\subsection*{Problem 1. The states that mix with a filled band}

\textbf{Lecturer.} An f shell has $N$ degenerate states $\nu$ at energy $\varepsilon_f$ and sits in a metal at zero temperature. Energies count from the Fermi level. Each $\nu$ hybridises, with real amplitude $V$, with its own band of states $k$, filled for $-B<\varepsilon_k<0$ and empty above:
\begin{equation}
H=\sum_{k\nu}\varepsilon_k c^\dagger_{k\nu}c_{k\nu}+\varepsilon_f\sum_\nu f^\dagger_\nu f_\nu+V\sum_{k\nu}\left(f^\dagger_\nu c_{k\nu}+c^\dagger_{k\nu}f_\nu\right).
\end{equation}
The repulsion $U$ between f electrons is infinite, so the shell holds no electron or one. Let $|0\rangle$ be the filled band with an empty f shell, and set its energy to zero. Let $N\to\infty$ with $NV^2$ fixed. Which states mix with $|0\rangle$, and how strongly?

\subsubsection*{Solution}

\textbf{Student.} From a filled level $k$, any of $N$ electrons can hop into the shell. That gives $N$ partner states, each coupled by $V$. As $V\to0$, nothing is left.

\textbf{Lecturer.} Apply $H$ to $|0\rangle$ and look at what comes out. The $N$ partners appear with equal amplitudes, so they form one normalised state:
\begin{equation}
|k\rangle=\frac{1}{\sqrt N}\sum_\nu f^\dagger_\nu c_{k\nu}|0\rangle,\qquad H|0\rangle=\sqrt N\,V\sum_k|k\rangle .
\end{equation}
The coupling is $\sqrt N\,V$, which stays fixed. The energy of $|k\rangle$ before mixing is $\varepsilon_f-\varepsilon_k$. The other $N-1$ combinations at the same $k$ are orthogonal to $|k\rangle$ and have no matrix element with $|0\rangle$.

\textbf{Student.} But from $|k\rangle$ the f electron can hop on, into an empty band state $q$ above the Fermi level. You have dropped that.

\textbf{Lecturer.} That hop produces
\begin{equation}
\frac{V}{\sqrt N}\sum_\nu c^\dagger_{q\nu}c_{k\nu}|0\rangle ,
\end{equation}
whose $N$ terms are orthonormal, so its norm is $V$, without the factor $\sqrt N$. Let $\rho$ be the density of band states per channel $\nu$, and define
\begin{equation}
\Gamma=\pi\rho V^2 .
\end{equation}
Per unit energy, the squared coupling into the states $q$ is $\Gamma/\pi$, which falls as $1/N$. The squared coupling from $|0\rangle$ into the states $|k\rangle$ is $N\Gamma/\pi$, which stays fixed. The leading order therefore keeps $|0\rangle$ and the $|k\rangle$.

\textbf{Student.} And if someone hands me a finite $N$?

\textbf{Lecturer.} Then the lowest energy in this space is a variational one: by the Rayleigh--Ritz principle it lies at or above the true ground-state energy of $H$.

\subsection*{Problem 2. The binding energy}

\textbf{Lecturer.} Take a flat band, with $\rho$ and $V$ constant over the filled depth $B$. Let $E$ be the lowest energy in the space of Problem 1, and write $\delta=\varepsilon_f-E$. Find the equation for $\delta$ and show that it has one positive solution.

\subsubsection*{Solution}

\textbf{Student.} I write $|\Psi\rangle=A|0\rangle+\sum_k a_k|k\rangle$ and project $H|\Psi\rangle=E|\Psi\rangle$:
\begin{equation}
EA=\sqrt N\,V\sum_k a_k,\qquad a_k=\frac{\sqrt N\,V A}{E-\varepsilon_f+\varepsilon_k}=-\frac{\sqrt N\,VA}{\delta-\varepsilon_k}.
\end{equation}

\textbf{Lecturer.} Now eliminate $a_k$ and turn the sum into an integral with density $\rho$:
\begin{equation}
E=-\frac{N\Gamma}{\pi}\int_{-B}^{0}\frac{d\varepsilon}{\delta-\varepsilon}
=-\frac{N\Gamma}{\pi}\ln\frac{B+\delta}{\delta}.
\end{equation}
Since $E=\varepsilon_f-\delta$, this is
\begin{equation}
\varepsilon_f-\delta=-\frac{N\Gamma}{\pi}\ln\frac{B+\delta}{\delta}.
\end{equation}

\textbf{Student.} A bound state should require $\varepsilon_f<0$. Otherwise the electron does not want to be in the shell.

\textbf{Lecturer.} Follow both sides as $\delta$ grows from zero to infinity. The left side falls from $\varepsilon_f$ to $-\infty$. The right side rises from $-\infty$ to zero. They cross once, whatever the sign of $\varepsilon_f$.

\textbf{Student.} Binding relative to what?

\textbf{Lecturer.} Relative to the $N-1$ combinations left over in Problem 1. At leading order they keep their energies $\varepsilon_f-\varepsilon_k$, whose lower edge is $\varepsilon_f$. The mixed state lies $\delta$ below that edge.

\subsection*{Problem 3. The f occupation}

\textbf{Lecturer.} Find the f occupation $n_f$ of the state $|\Psi\rangle$, and check it by a second route.

\subsubsection*{Solution}

\textbf{Student.} The shell is empty in $|0\rangle$ and holds one electron in each $|k\rangle$. With $|\Psi\rangle$ normalised, $1-n_f=A^2$ and $n_f=\sum_k a_k^2$. So
\begin{equation}
\frac{n_f}{1-n_f}=\frac{N\Gamma}{\pi}\int_{-B}^{0}\frac{d\varepsilon}{(\delta-\varepsilon)^2}
=\frac{N\Gamma}{\pi}\,\frac{B}{\delta(B+\delta)} .
\end{equation}
I distrust it, though. The energy equation has a logarithm and this has none.

\textbf{Lecturer.} Use the Hellmann--Feynman theorem, $n_f=dE/d\varepsilon_f$. Call the right side of your result $r$. Differentiating the logarithm in Problem 2 gives $dE/d\delta=r$. From $\varepsilon_f=E+\delta$ follows $d\varepsilon_f/d\delta=1+r$. Hence
\begin{equation}
n_f=\frac{dE/d\delta}{d\varepsilon_f/d\delta}=\frac{r}{1+r},
\end{equation}
which is the same statement. The logarithm went away in the derivative.

\subsection*{Problem 4. The Kondo limit}

\textbf{Lecturer.} Keep $N\Gamma$ and $B$ fixed and let $\varepsilon_f\to-\infty$. Find $\delta$ and $1-n_f$.

\subsubsection*{Solution}

\textbf{Student.} If the level is that deep, second-order perturbation theory in $V$ ought to give the binding.

\textbf{Lecturer.} Solve the equation of Problem 2 for the $\delta$ inside the logarithm first:
\begin{equation}
\delta=B\,e^{\pi\varepsilon_f/(N\Gamma)}\left(1+\frac{\delta}{B}\right)e^{-\pi\delta/(N\Gamma)} .
\end{equation}
Because $d\varepsilon_f/d\delta=1+r>0$, the binding shrinks as the level sinks, and $\varepsilon_f\to-\infty$ corresponds to $\delta\to0$. The last two factors then tend to one:
\begin{equation}
\delta\simeq B\,e^{\pi\varepsilon_f/(N\Gamma)},\qquad 1-n_f\simeq\frac{\pi\delta}{N\Gamma}.
\end{equation}
The premises are $\delta\ll B$ and $\pi\delta\ll N\Gamma$.

\textbf{Student.} And my perturbation theory?

\textbf{Lecturer.} For $\varepsilon_f<0$ the exponential vanishes faster than any power of $\Gamma$ as $\Gamma\to0$. Its power series in $\Gamma$ has no nonzero term, so no finite order in $V$ produces this $\delta$.

\subsection*{Problem 5. The inverse photoemission peak}

\textbf{Lecturer.} In bremsstrahlung isochromat spectroscopy (BIS) an electron is added. Take the f part of the spectrum, summed over $\nu$, with constant matrix elements set to one:
\begin{equation}
S(\omega)=\sum_{\nu n}\left|\langle n|f^\dagger_\nu|\Psi\rangle\right|^2\delta_{\mathrm D}(\omega-E_n+E),
\end{equation}
where $\delta_{\mathrm D}$ is the Dirac function and $\omega$ counts from the Fermi level. Find the position and weight of the peak at leading order.

\subsubsection*{Solution}

\textbf{Student.} The shell is nearly full in the Kondo limit and $U$ is infinite. There should be no peak at all.

\textbf{Lecturer.} The part of $|\Psi\rangle$ with an occupied shell indeed contributes nothing at finite energy. The part $A|0\rangle$ does contribute:
\begin{equation}
f^\dagger_\nu|\Psi\rangle\to A\,f^\dagger_\nu|0\rangle .
\end{equation}
This final state has a full band and one f electron, hence energy $\varepsilon_f$. No band electron can enter the occupied shell. The f electron can leave to an empty band state, with amplitude $V$, and Problem 1 showed that this drops out as $N\to\infty$. The final state is therefore stationary at leading order, and
\begin{equation}
S(\omega)=N(1-n_f)\,\delta_{\mathrm D}(\omega-\delta),
\end{equation}
since $\varepsilon_f-E=\delta$ and each of the $N$ states contributes $A^2=1-n_f$.

\textbf{Student.} That weight can exceed one. Where do the extra electrons come from?

\textbf{Lecturer.} The weight counts ways of adding one electron, not electrons present. An empty shell offers $N$ ways, and the shell is empty with probability $1-n_f$. In the Kondo limit the weight becomes $\pi\delta/\Gamma$.

\subsection*{Problem 6. A model of CeAl$_3$ with a crystal field}

\textbf{Lecturer.} Model one cerium site in CeAl$_3$ as an impurity in a flat band. By assumption, the f electron has the six states of $j=5/2$, and the crystal field puts $N_0=2$ of them at $\varepsilon_f$ and $N_1=4$ at $\varepsilon_f+\Delta$. Each state keeps its own channel and the same $\Gamma$. The assumed parameters are $B=4$~eV, $\Gamma=0.11$~eV, $\varepsilon_f=-1.5$~eV and $\Delta=10$~meV. Find the binding, the occupation and the BIS peaks, with and without the splitting. Use the leading-order equations at these degeneracies.

\subsubsection*{Solution}

\textbf{Student.} The crystal field leaves a doublet. I put $N=2$ into the Kondo formula and go home.

\textbf{Lecturer.} First see what the upper four states do. Each filled level $k$ now has two collective partners, coupled to $|0\rangle$ by $\sqrt{N_0}\,V$ and $\sqrt{N_1}\,V$, with energies $\varepsilon_f-\varepsilon_k$ and $\varepsilon_f+\Delta-\varepsilon_k$. The steps of Problem 2 give
\begin{equation}
\varepsilon_f-\delta=-\frac{\Gamma}{\pi}\left[N_0\ln\frac{B+\delta}{\delta}+N_1\ln\frac{B+\delta+\Delta}{\delta+\Delta}\right].
\end{equation}
For $\delta\ll\Delta\ll B$ and $\pi\delta\ll N_0\Gamma$ the second logarithm becomes $\ln(B/\Delta)$, a constant that can be moved to the left side:
\begin{equation}
\delta\simeq B\,e^{\pi\varepsilon_f^*/(N_0\Gamma)},\qquad
\varepsilon_f^*=\varepsilon_f+\frac{N_1\Gamma}{\pi}\ln\frac{B}{\Delta}.
\end{equation}

\textbf{Student.} So my $N=2$ was right.

\textbf{Lecturer.} The degeneracy was, the level was not. Hops into the upper four states lower the energy of the empty-shell configuration, so the f level stands higher relative to it. Here $\varepsilon_f^*=-0.661$~eV instead of $-1.5$~eV. With the unshifted level your binding comes out too small by 5.2 decades compared with the solution of the full equation.

\textbf{Student.} Can I get the reduced binding from the unsplit one?

\textbf{Lecturer.} Yes. Let $\delta_6=B\,e^{\pi\varepsilon_f/(6\Gamma)}$ be the Kondo-limit binding for six degenerate states. Eliminating $\varepsilon_f$ gives
\begin{equation}
\delta\simeq\frac{\delta_6^{\,3}}{\Delta^2}.
\end{equation}
With $\delta_6=3.17$~meV, less than $\Delta$, this yields $0.319$~meV. The full equation gives $0.301$~meV.

Compare the binding from the full equation with the estimate $\delta_6^{\,3}/\Delta^2$ as the splitting $\Delta$ varies, with $B=4$~eV, $\Gamma=0.11$~eV and $\varepsilon_f=-1.5$~eV held fixed. At large $\Delta$ the two curves nearly coincide. Towards small $\Delta$ the estimate climbs past the binding of six degenerate states, marked by the horizontal line, while the full solution bends over and approaches that line from below.

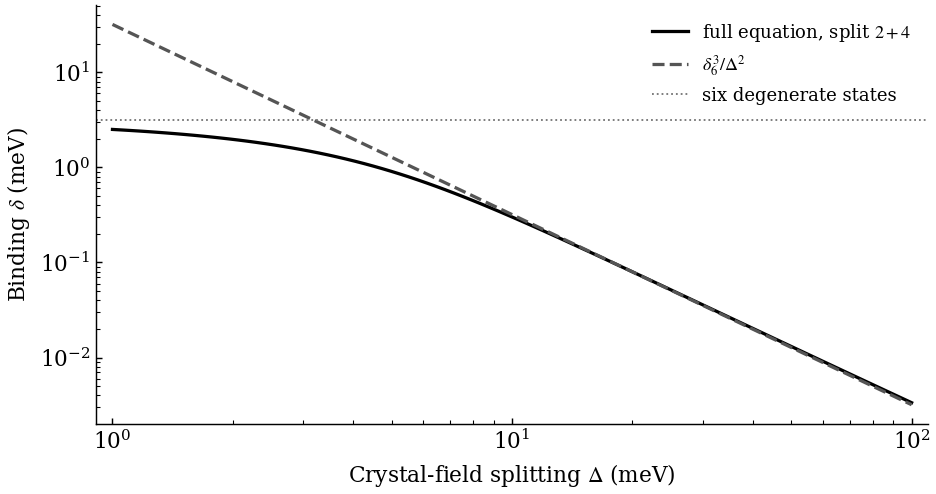

\textbf{Student.} And the occupation? I have two kinds of partner now.

\textbf{Lecturer.} Add their probabilities:
\begin{equation}
\frac{n_f}{1-n_f}=\frac{\Gamma}{\pi}\left[\frac{N_0B}{\delta(B+\delta)}+\frac{N_1B}{(\delta+\Delta)(B+\delta+\Delta)}\right].
\end{equation}
The BIS argument of Problem 5 applies to each group of final states. The lower group gives a peak at $\delta$ with weight $N_0(1-n_f)$. The upper group gives a peak at $\delta+\Delta$ with weight $N_1(1-n_f)$. The full equations give these values for the model:

\begin{center}
\begin{tabular}{lcc}
 & six degenerate states & split, $2+4$ \\
\hline
$\delta$ (meV) & 3.13 & 0.301 \\
$1-n_f$ & 0.0147 & 0.0040 \\
Weight of the peak at $\delta$ & 0.0881 & 0.0081 \\
Position of the upper peak (meV) & none & 10.3 \\
Weight of the upper peak & none & 0.0162 \\
\end{tabular}
\end{center}

\textbf{Student.} The upper peak carries twice the weight of the lower one, yet you say the doublet sets the binding.

\textbf{Lecturer.} Both follow from the same state. The weights count final states, four against two, each multiplied by the same $1-n_f$. The binding responds to the logarithm that grows without bound as $\delta\to0$, and that logarithm belongs to the doublet. The splitting thus reduces $N$ to $N_0=2$ in the exponent and in the weight at $\delta$, while the upper four states remain in $\varepsilon_f^*$ and in the peak at $\delta+\Delta$.